# Area of a bias triangle when each gate moves both dots

## Question

Two phosphorus donor clusters in silicon sit in series between a source and a drain. Two in-plane gates tune them, and each gate shifts the levels of both clusters. At a fixed source–drain bias $V$, I plot the current against the two gate voltages and get a pair of triangles at each meeting point of charge states.

Is the area of one triangle $V^2/(2|\det A|)$, with $A$ the $2\times2$ matrix of lever arms, or does the cross-capacitance add a correction? And how much of $A$ can I recover from a triangle? I would like to build the result in steps that I can work through myself.

## Answer

The area is

$$S=\frac{V^2}{2\,|\det A|},\qquad \det A\neq 0,$$

with no extra term, provided that $A$ is the full matrix. Cross-capacitance leaves the form of the law unchanged and enters its value through $\det A$. The area gives one number, $|\det A|$; the three labelled corners give all four lever arms.

**Premises and conventions.**

- The elementary charge is $e>0$, and an electron carries $-e$.
- Electrons flow from source to drain, with $\mu_S-\mu_D=eV$ and $V>0$. The bias stays fixed while the gates are swept.
- Capacitances and orbital energies are constants. The temperature is zero, and tunnelling is weak enough for each cluster to hold a whole number of electrons.
- A tunnelling step may release energy to the surroundings but cannot absorb any.
- $(0,0)$ denotes a reference charge state, and $(n_1,n_2)$ counts the electrons added to it.

The problems go from capacitances to energies, from energies to gate voltages, and then to the two clusters.

---

### Problem 1: The lever-arm matrix

Cluster $i$ has capacitance $g_{ij}$ to gate $j$, total capacitance $C_i$ to everything around it, and mutual capacitance $C_m$ to the other cluster. Let $\mu_1$ be the energy needed to add an electron to cluster 1 in state $(0,0)$, and $\mu_2$ the same for cluster 2. Find how $\mu_1$ and $\mu_2$ depend on the gate voltages $V_1,V_2$.

**Solution.** Let $Q_i$ be the charge on cluster $i$, with the fixed charge of the donor cores included, and $\phi_i$ its potential. Summing the charges on all capacitors attached to each cluster gives

$$
\mathbf C\boldsymbol\phi=\mathbf Q+G\mathbf V_g+\mathbf q_L,\qquad
\mathbf C=\begin{pmatrix}C_1&-C_m\\-C_m&C_2\end{pmatrix},\qquad
G=\begin{pmatrix}g_{11}&g_{12}\\g_{21}&g_{22}\end{pmatrix}.
$$

The vector $\mathbf q_L$ holds the charge induced by source and drain. It is constant at fixed bias.

Bringing a charge $dQ_i$ to cluster $i$ costs $\phi_i\,dQ_i$. As $Q_i$ goes from its initial value to that value minus $e$, the potential changes linearly, so the electrostatic work is

$$-e\phi_i+\tfrac12e^2(\mathbf C^{-1})_{ii},$$

where $\phi_i$ is the initial potential. The orbital energy adds a constant. The gate voltages therefore enter through $-e\phi_i$:

$$
\boldsymbol\mu=\boldsymbol\mu_0-eA\mathbf V_g,\qquad A=\mathbf C^{-1}G .
$$

Written out, with $\Delta_C=C_1C_2-C_m^2$,

$$
A=\frac1{\Delta_C}\begin{pmatrix}
C_2g_{11}+C_mg_{21}&C_2g_{12}+C_mg_{22}\\
C_mg_{11}+C_1g_{21}&C_mg_{12}+C_1g_{22}\end{pmatrix},
\qquad
\det A=\frac{g_{11}g_{22}-g_{12}g_{21}}{C_1C_2-C_m^2}.
$$

Each $C_i$ contains $C_m$ plus positive capacitances to gates and leads, so $\Delta_C>0$. The matrix $A$ is thus invertible when $g_{11}g_{22}\neq g_{12}g_{21}$.

Setting $g_{12}=g_{21}=0$ leaves $A_{12}=C_mg_{22}/\Delta_C$. An off-diagonal lever arm therefore remains even without direct cross-capacitance, because a gate also acts through the other cluster.

---

### Problem 2: The triangle in the energy plane

Consider the cycle

$$(0,0)\to(1,0)\to(0,1)\to(0,0).$$

An electron enters cluster 1 from the source, moves to cluster 2, and leaves to the drain. Find the set of energies for which every step is allowed, and its area.

**Solution.** No step may absorb energy, which gives three conditions:

1. Loading from the source: $\mu_S\ge\mu_1$.
2. Moving between the clusters: $\mu_1\ge\mu_2$. Both energies are measured from the same state $(0,0)$, so their difference is the energy released.
3. Unloading to the drain: $\mu_2\ge\mu_D$.

With $x_i=\mu_i-\mu_D$, these combine into

$$0\le x_2\le x_1\le eV.$$

This is a right triangle with corners

$$O=(0,0),\qquad P=(eV,0),\qquad Q=(eV,eV).$$

Its area is

$$\int_0^{eV}\!dx_1\int_0^{x_1}\!dx_2=\frac{(eV)^2}{2}.$$

No capacitance appears here. The triangle in the energy plane is fixed by the bias.

---

### Problem 3: The triangle in the gate plane

Map the triangle $OPQ$ to the plane of $V_1$ and $V_2$, and find its area there.

**Solution.** Problem 1 gives $\Delta\mathbf x=-eA\,\Delta\mathbf V_g$ at fixed bias. For $D=\det A\neq0$ the inverse is

$$\Delta\mathbf V_g=-\frac1eA^{-1}\Delta\mathbf x,\qquad
A^{-1}=\frac1D\begin{pmatrix}A_{22}&-A_{12}\\-A_{21}&A_{11}\end{pmatrix}.$$

Let $\mathbf u$ be the edge from $O$ to $P$ and $\mathbf w$ the edge from $O$ to $Q$, both in the gate plane. Then

$$
\mathbf u=-\frac VD\begin{pmatrix}A_{22}\\-A_{21}\end{pmatrix},\qquad
\mathbf w=-\frac VD\begin{pmatrix}A_{22}-A_{12}\\A_{11}-A_{21}\end{pmatrix}.
$$

Twice the signed area is

$$
\begin{aligned}
u_1w_2-u_2w_1
&=\frac{V^2}{D^2}\left[A_{22}(A_{11}-A_{21})+A_{21}(A_{22}-A_{12})\right]\\
&=\frac{V^2}{D^2}\left[A_{11}A_{22}-A_{12}A_{21}\right]=\frac{V^2}{D}.
\end{aligned}
$$

Half the absolute value is the result:

$$\boxed{S=\frac{V^2}{2|\det A|}}$$

The constant $\boldsymbol\mu_0$ has dropped out. It contains the charge induced by the leads, so the coupling of source and drain to the clusters moves the triangle at a given bias without changing its area through $\boldsymbol\mu_0$. The lead capacitances do enter $A$ through $C_1$ and $C_2$.

If $D=0$, there is a direction in the gate plane along which neither energy changes. The allowed set is then either empty or contains entire lines, and it is no triangle.

---

### Problem 4: The second triangle

A second cycle starts with both clusters filled:

$$(1,1)\to(1,0)\to(0,1)\to(1,1).$$

Find the area of its triangle, its displacement from the first one, and the area covered by the two together.

**Solution.** An electron on one cluster raises the energy for adding one to the other. The off-diagonal element of $\mathbf C^{-1}$ gives this increase:

$$E_m=\frac{e^2C_m}{C_1C_2-C_m^2}.$$

The three steps now require $x_2+E_m\ge0$, $x_1\ge x_2$ and $x_1+E_m\le eV$, or

$$-E_m\le x_2\le x_1\le eV-E_m.$$

This is the first triangle shifted by $(-E_m,-E_m)$, so its area in the gate plane is again $S$. The displacement there is

$$\mathbf d=\frac{E_m}{e}A^{-1}\begin{pmatrix}1\\1\end{pmatrix}=-\frac{E_m}{eV}\,\mathbf w .$$

The second triangle is shifted along the line through $O$ and $Q$, and $|\mathbf d|/|\mathbf w|=E_m/(eV)$.

For $eV\le E_m$ the triangles share no area. For $eV>E_m$ they overlap where

$$0\le x_2\le x_1\le eV-E_m,$$

which is a triangle with legs $eV-E_m$. Adding the two areas and subtracting the overlap gives

$$
S_{\text{joint}}=\frac{1}{|\det A|}\left[V^2-\frac12\left(V-\frac{E_m}{e}\right)^2\right],\qquad eV\ge E_m .
$$

The boxed law therefore applies to one completed triangle. Half the area of an overlapping pair is smaller than $S$.

---

### Problem 5: From the corners back to the lever arms

The bias and the gate-plane edges $\mathbf u$ (from $O$ to $P$) and $\mathbf w$ (from $O$ to $Q$) are known. Find $A$.

**Solution.** Along $\mathbf u$, the energy $x_1$ rises by $eV$ while $x_2$ stays fixed. Along $\mathbf w$, both rise by $eV$. Hence

$$
A\begin{pmatrix}u_1&w_1\\u_2&w_2\end{pmatrix}=-V\begin{pmatrix}1&1\\0&1\end{pmatrix}.
$$

With $\Delta=u_1w_2-u_2w_1$, multiplying from the right by the inverse of the edge matrix gives

$$
A=-\frac V\Delta\begin{pmatrix}w_2-u_2&u_1-w_1\\-u_2&u_1\end{pmatrix}.
$$

Two edges contain four numbers, and these fix the four lever arms. The area uses one combination of them, $|\Delta|/2$, and so fixes $|\det A|$ alone.

---

### Problem 6: Two phosphorus donor clusters with in-plane gates

Take a model device with two phosphorus donor clusters in series and two in-plane gates. Capacitances are given as multiples of a reference capacitance $C_0$. All entries in this table are assumed parameters:

| Capacitance divided by $C_0$ | Cluster 1 | Cluster 2 |
|---|---:|---:|
| to gate 1 | 0.40 | 0.12 |
| to gate 2 | 0.15 | 0.36 |
| to source | 1.5 | 0.3 |
| to drain | 0.3 | 1.4 |

The mutual capacitance is an assumed 0.8 $C_0$, and the energy scale $e^2/C_0$ is an assumed 160 meV.

(a) Find $A$ and its determinant.
(b) Find the edges and area of one triangle at a bias of 4 mV.
(c) Decide whether the two triangles overlap at that bias, and repeat the test at 20 mV.

**Solution to (a).** Each total capacitance is the sum of its column plus the mutual capacitance:

$C_1/C_0=$ 3.15 and $C_2/C_0=$ 2.98.

Problem 1 then gives the lever arms:

| | Gate 1 | Gate 2 |
|---|---:|---:|
| Cluster 1 | 0.147 | 0.0840 |
| Cluster 2 | 0.0798 | 0.143 |

The determinant is 0.0144. The reference capacitance cancels in $A=\mathbf C^{-1}G$, so the assumed energy scale has no influence on the triangle's area.

**Solution to (b).** The edge formulas of Problem 3 give the corners relative to $O$:

| Corner | Change in $V_1$ (mV) | Change in $V_2$ (mV) |
|---|---:|---:|
| $O$ | 0 | 0 |
| $P$ | −39.8 | 22.2 |
| $Q$ | −16.5 | −18.7 |

The area law gives

$S=$ 555 mV².

Half the absolute value of $u_1w_2-u_2w_1$, taken from the corners, is 555 mV².

Dropping the off-diagonal lever arms would replace $\det A$ by $A_{11}A_{22}$ and give 379 mV². The ratio of this value to the full result is

$$\frac{\det A}{A_{11}A_{22}}=1-\frac{A_{12}A_{21}}{A_{11}A_{22}},$$

which is 0.682 here. The diagonal formula underestimates the area of this model's triangle.

The plot below shows the three boundary lines of the first triangle in the gate plane, for the full matrix $A$ of this model at a bias of 4 mV. They enclose the triangle $OPQ$, with $O$ at the origin. The lines $x_2=0$ and $x_1=eV$ are both tilted against the gate axes because each gate shifts both levels; without the off-diagonal lever arms, the first would be horizontal and the second vertical.

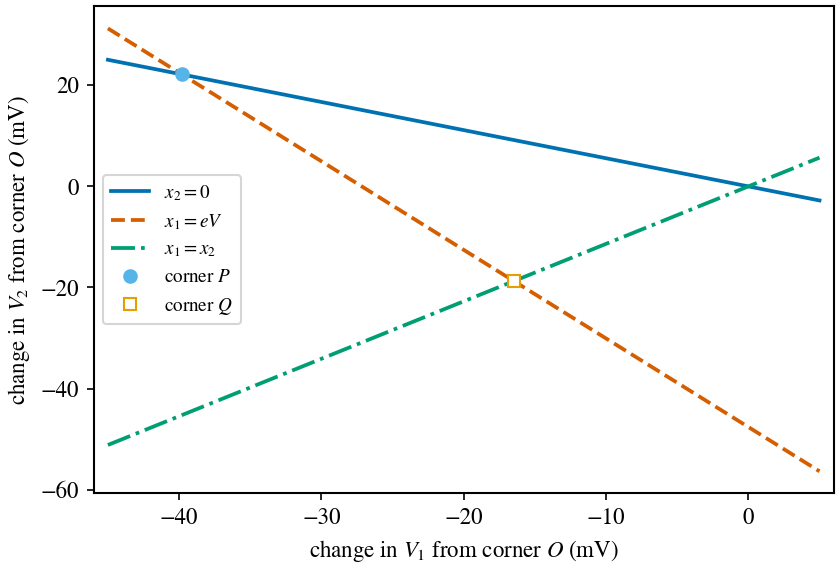

**Solution to (c).** The mutual energy from Problem 4 is

$E_m=$ 14.6 meV.

At 4 mV, $eV<E_m$, so the two triangles are separate and each has the area found in (b).

At 20 mV, $eV>E_m$, so they overlap. One completed triangle has area 1.39 × 10⁴ mV², while the pair covers 2.68 × 10⁴ mV², less than twice that value. To obtain $|\det A|$ from this pair, extend the edges of one triangle to its three corners and use $|\det A|=V^2/(2S)$ with the area of that triangle.